# Appendix: From surface-limited to diffusion-limited hydrogen permeation through a metal wall

A metal wall with hydrogen on one side and vacuum on the other passes a steady flux. Three processes in series set it: dissociative uptake, diffusion of atoms, and recombination into molecules. This appendix derives the flux for any ratio of surface to bulk rates, obtains its two limits with their leading corrections, and finds how the flux depends on pressure and thickness in between.

## 1. Premises and conventions

The wall is a flat plate of thickness $L$, uniform along its faces. The coordinate $x$ runs from the upstream face, $x=0$, to the downstream face, $x=L$. The concentration $c(x)$ counts dissolved hydrogen atoms per volume, and the flux $J$ counts **atoms** per area and time, positive towards larger $x$. The flux of molecules is therefore $J/2$. The premises are:

1. Upstream, hydrogen gas at pressure $p>0$ supplies atoms to the metal at the rate $k_d p$ per area, independent of $c$.
2. At each face, atoms recombine and leave as molecules at the rate $k_r c^2$ per area, with $c$ taken just inside that face. The constant $k_r$ is the same for both faces and, like $k_d$, counts atoms.
3. Downstream there is vacuum, so no atoms are taken up there.
4. Inside the wall the atoms obey Fick's law, $J=-D\,dc/dx$, with constant $D$. There are no sources or sinks in the bulk.
5. The state is steady and the temperature is uniform.

The units are $\mathrm{m^{-2}\,s^{-1}\,Pa^{-1}}$ for $k_d$, $\mathrm{m^4\,s^{-1}}$ for $k_r$ and $\mathrm{m^2\,s^{-1}}$ for $D$.

A useful scale is the concentration at which uptake and recombination balance at a face exposed to the pressure $p$. Setting $k_dp=k_rc_s^2$ gives

$$c_s=\sqrt{\frac{k_d p}{k_r}}. \tag{A1}$$

This is the concentration of a wall in equilibrium with the gas, and its square-root dependence on pressure is Sieverts' law.

## 2. Three balances

In a steady state without bulk sources, conservation of atoms gives $dJ/dx=0$. With constant $D$, Fick's law then makes $dc/dx$ constant, so the profile is a straight line between $c_0=c(0)$ and $c_L=c(L)$. The same flux crosses the upstream face, the bulk and the downstream face:

$$J=k_dp-k_rc_0^2, \tag{A2}$$

$$J=\frac{D}{L}\,(c_0-c_L), \tag{A3}$$

$$J=k_rc_L^2. \tag{A4}$$

These are three equations for the three unknowns $J$, $c_0$ and $c_L$, with both concentrations non-negative.

## 3. Reduction to one equation

Let $u=c_L/c_s$ be the scaled downstream concentration. From (A4) and (A1),

$$J=k_rc_s^2u^2=k_dp\,u^2. \tag{A5}$$

Equation (A3) gives the upstream concentration as $c_0=c_L+JL/D$. Division by $c_s$ and insertion of (A5) yield

$$\frac{c_0}{c_s}=u+\frac{L\,k_dp}{D\,c_s}\,u^2=u+Wu^2,\qquad W=\frac{L\sqrt{k_dk_rp}}{D}. \tag{A6}$$

The second form of the coefficient follows from $k_dp/c_s=\sqrt{k_dk_rp}$. The number $W$ is dimensionless.

Finally, (A2) divided by $k_dp$ reads $u^2=1-(c_0/c_s)^2$. With (A6) this becomes

$$\boxed{\,(u+Wu^2)^2+u^2=1,\qquad J=k_dp\,u^2\,} \tag{A7}$$

For fixed $W\ge 0$, the left side of the first equation increases strictly with $u\ge0$. It starts from 0 and grows without bound, so there is exactly one non-negative root. The three balances thus determine a single flux.

## 4. An explicit parametric solution

Equation (A7) is a quartic in $u$, but it can be solved explicitly with the ratio of the two face concentrations,

$$t=\frac{c_L}{c_0}=\frac{u}{u+Wu^2}=\frac{1}{1+Wu}.$$

For $W>0$ this ratio lies between 0 and 1, and for $W=0$ it equals 1. Equation (A7) states that $(c_0/c_s)^2+(c_L/c_s)^2=1$. Substituting $c_L=tc_0$ gives

$$\frac{c_0}{c_s}=\frac{1}{\sqrt{1+t^2}},\qquad u=\frac{t}{\sqrt{1+t^2}}. \tag{A8}$$

Since $Wu^2=(c_0-c_L)/c_s=(1-t)/\sqrt{1+t^2}$, division by $u^2$ gives

$$W=\frac{(1-t)\sqrt{1+t^2}}{t^2},\qquad \frac{J}{k_dp}=\frac{t^2}{1+t^2}. \tag{A9}$$

To see how $t$ depends on $W$, differentiate the logarithm for $0<t<1$:

$$\frac{d\ln W}{dt}=-\frac{1}{1-t}+\frac{t}{1+t^2}-\frac{2}{t}
=-\frac{2-t+t^2}{t(1-t)(1+t^2)}. \tag{A10}$$

The numerator $2-t+t^2$ is positive because $t<1$, so $W$ decreases strictly as $t$ rises. It runs from infinity at $t\to0$ to zero at $t=1$. Each $W\ge0$ therefore belongs to one $t$ in $(0,1]$, and (A9) covers the whole crossover.

## 5. The two limits and their corrections

**Small $W$.** As $W\to0$, $t\to1$, and (A9) gives

$$J\to J_{\rm surf}=\frac{k_dp}{2}. \tag{A11}$$

The two faces then have the same concentration $c_s/\sqrt2$. Half of the atoms taken up return upstream and half leave downstream.

For the correction, write (A7) as

$$2u^2+2Wu^3+W^2u^4=1.$$

At $W=0$ the root is $u=1/\sqrt2$, where the derivative of the left side with respect to $u$ is $4u\ne0$. By the implicit function theorem, $u$ has a power series in $W$ near zero. Insert $u=1/\sqrt2+aW+O(W^2)$. The terms of first order give $4a/\sqrt2+2/(2\sqrt2)=0$, hence $a=-1/4$. Squaring $u$ yields

$$J=k_dp\left[\frac12-\frac{W}{2\sqrt2}+O(W^2)\right]. \tag{A12}$$

**Large $W$.** As $W\to\infty$, $t\to0$, and (A9) gives $Wu^2=(1-t)/\sqrt{1+t^2}\to1$. Hence $J/(k_dp/W)\to1$, with

$$J_{\rm diff}=\frac{k_dp}{W}=\frac{D}{L}\sqrt{\frac{k_dp}{k_r}}=\frac{Dc_s}{L}. \tag{A13}$$

The upstream concentration approaches $c_s$, and the downstream concentration becomes small compared with $c_s$. The constants $k_d$ and $k_r$ enter this limit through their ratio alone.

For the correction, set $\epsilon=W^{-1/2}$ and $u=\epsilon y$. Then $Wu^2=y^2$, and (A7) becomes

$$y^4+2\epsilon y^3+2\epsilon^2y^2=1.$$

At $\epsilon=0$ the positive root is $y=1$, where the derivative with respect to $y$ is $4\ne0$. Thus $y$ has a power series $y=1+a_1\epsilon+a_2\epsilon^2+O(\epsilon^3)$. The first two orders require

$$4a_1+2=0,\qquad 4a_2+6a_1^2+6a_1+2=0,$$

so $a_1=-1/2$ and $a_2=-1/8$. In $y^2$ the coefficient of $\epsilon^2$ is $a_1^2+2a_2=0$, which leaves

$$J=J_{\rm diff}\left[1-W^{-1/2}+O(W^{-3/2})\right]. \tag{A14}$$

The relative correction decays as the inverse square root of $W$. At $W=100$ the two terms in the bracket give a flux one tenth below $J_{\rm diff}$.

**Both limits are upper bounds.** For $W>0$, the root satisfies $u+Wu^2>u$, so (A7) implies $2u^2<1$. It also implies $Wu^2<u+Wu^2<1$. Therefore

$$J<J_{\rm surf}\qquad\text{and}\qquad J<J_{\rm diff}. \tag{A15}$$

Within the premises, the smaller of the two limiting formulas bounds a hydrogen release from above.

The full solution of (A7) is compared with the limits $J_{\rm surf}$ and $J_{\rm diff}$ in the plot, where all three fluxes are divided by $k_dp$ and depend on no parameter other than $W$. The full flux stays below both limits and approaches the surface limit at small $W$ and the diffusion limit at large $W$. On the logarithmic scale, its distance from the lower limit is greatest where the two limits cross, at $W=2$.

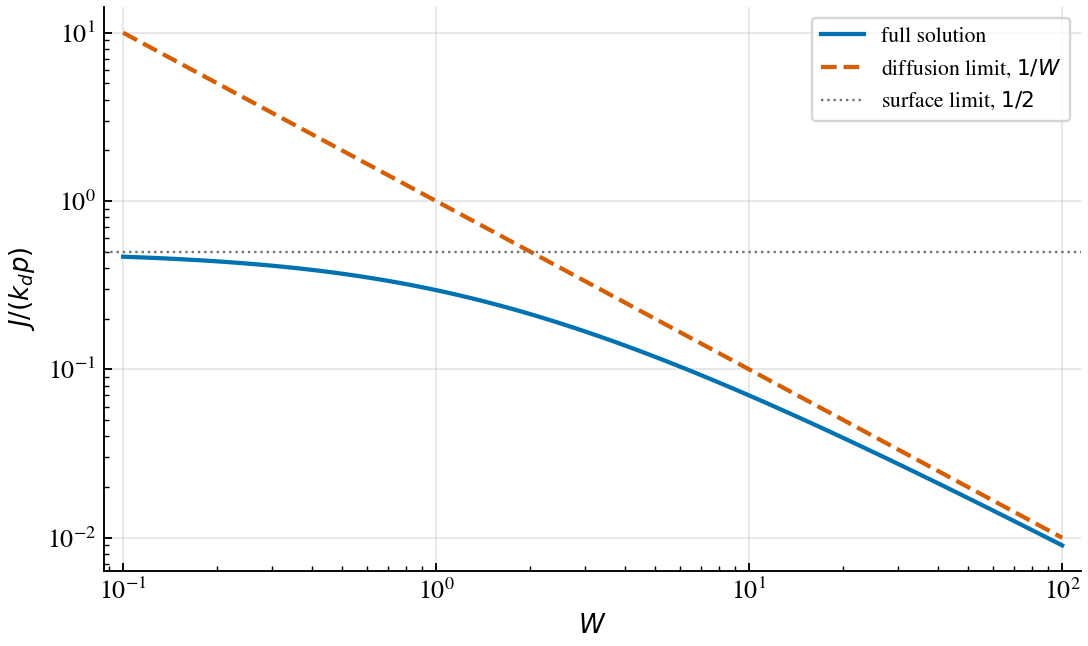

## 6. Pressure and thickness in the crossover

Define the local exponents

$$n=\frac{\partial\ln J}{\partial\ln p},\qquad m=\frac{\partial\ln J}{\partial\ln L},$$

with $D$, $k_d$ and $k_r$ held constant. By (A5), $\ln J=\ln(k_dp)+2\ln u$. Since $W$ is proportional to $L\sqrt p$, the chain rule gives

$$n=1+\frac{d\ln u}{d\ln W},\qquad m=2\,\frac{d\ln u}{d\ln W}=2(n-1). \tag{A16}$$

From (A8),

$$\frac{d\ln u}{dt}=\frac1t-\frac{t}{1+t^2}=\frac{1}{t(1+t^2)}.$$

Division by (A10) gives $d\ln u/d\ln W=-(1-t)/(2-t+t^2)$, and hence

$$n=\frac{1+t^2}{2-t+t^2},\qquad m=-\frac{2(1-t)}{2-t+t^2}. \tag{A17}$$

The derivative

$$\frac{dn}{dt}=\frac{1+2t-t^2}{(2-t+t^2)^2}$$

is positive for $0\le t\le1$. As the pressure rises, $W$ rises and $t$ falls, so $n$ decreases steadily from 1 to $1/2$. At the same time $m$ goes from 0 to $-1$. Integrating $n$ over $\ln p$ gives, for any factor $\lambda>1$,

$$\sqrt\lambda<\frac{J(\lambda p)}{J(p)}<\lambda. \tag{A18}$$

A linear extrapolation of a known release to higher pressure thus overestimates it, and a square-root extrapolation underestimates it.

Two markers locate the crossover. The first is the point where the limiting formulas agree. Setting $J_{\rm surf}=J_{\rm diff}$ gives $W=2$, or

$$p_\times=\frac{4D^2}{L^2k_dk_r}. \tag{A19}$$

At this point the left side of (A7) evaluated at $u=1/2$ is $5/4$, which exceeds 1. The root is therefore below $1/2$, and the flux is less than half the common value of the two formulas. The numerical root gives $J/(k_dp)=$ 0.213.

The second marker is the middle exponent, $n=3/4$. Equation (A17) turns this condition into $t^2+3t-2=0$, whose positive root is $t=(\sqrt{17}-3)/2$. By (A9) it lies at $W=$ 1.59.

## 7. Illustration: a model palladium purifier membrane

Consider a model of a palladium purifier membrane at 650 K, with hydrogen at 10⁵ Pa upstream and vacuum downstream. Its thickness is 0.005 mm and its area is 100 $\mathrm{cm^2}$. The surface and transport parameters below are assumed, so the results belong to the model and are not measured properties of palladium.

The uptake constant follows from the rate at which molecules strike the surface. For an ideal gas with a Maxwell distribution at temperature $T$, the number density is $p/(k_BT)$. With $v$ the velocity component towards the surface, the impingement rate is

$$\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m_{\rm H_2}}{2\pi k_BT}}\;e^{-m_{\rm H_2}v^2/(2k_BT)}\,dv=\frac{p}{\sqrt{2\pi m_{\rm H_2}k_BT}}.$$

If a fraction $s$ of the impinging molecules dissociates and enters the metal, each contributes two atoms, so

$$k_d=\frac{2s}{\sqrt{2\pi m_{\rm H_2}k_BT}}.$$

The inputs are the molecular mass 2.016 amu, an assumed uptake probability $s=$ 10⁻⁴, an assumed diffusivity $D=$ 5 × 10⁻⁹ $\mathrm{m^2\,s^{-1}}$, and an assumed equilibrium concentration $c_s=$ 8 × 10²⁶ $\mathrm{m^{-3}}$ at the stated pressure. Equation (A1) then fixes $k_r=k_dp/c_s^2=$ 2.27 × 10⁻³⁰ $\mathrm{m^4\,s^{-1}}$, and the uptake rate is $k_dp=$ 1.46 × 10²⁴ $\mathrm{m^{-2}\,s^{-1}}$.

Equation (A6) gives $W=$ 1.82, and the positive root of (A7) is $u=$ 0.473. The resulting atomic flux can be compared with the two limiting formulas:

| Expression | Atomic flux ($\mathrm{m^{-2}\,s^{-1}}$) |
|---|---|
| Surface limit, $k_dp/2$ | 7.28 × 10²³ |
| Diffusion limit, $Dc_s/L$ | 8.00 × 10²³ |
| Full solution, $k_dp\,u^2$ | 3.26 × 10²³ |

Each limiting formula overestimates the flux of this model by more than a factor of two. The face concentrations are $c_0=$ 7.05 × 10²⁶ $\mathrm{m^{-3}}$ and $c_L=$ 3.79 × 10²⁶ $\mathrm{m^{-3}}$. Inserted into (A2), (A3) and (A4), they give the same flux three times.

The hydrogen delivered downstream is $JA/(2N_A)=$ 0.00271 mol/s of molecules, where $A$ is the membrane area and $N_A$ the Avogadro constant. The local pressure exponent is $n=$ 0.736, and the limiting formulas would cross at $p_\times=$ 1.21 × 10⁵ Pa. If the upstream pressure is doubled with $k_d$, $k_r$ and $D$ unchanged, solving (A7) again gives a release larger by the factor 1.64, which lies between $\sqrt2$ and 2 as (A18) requires.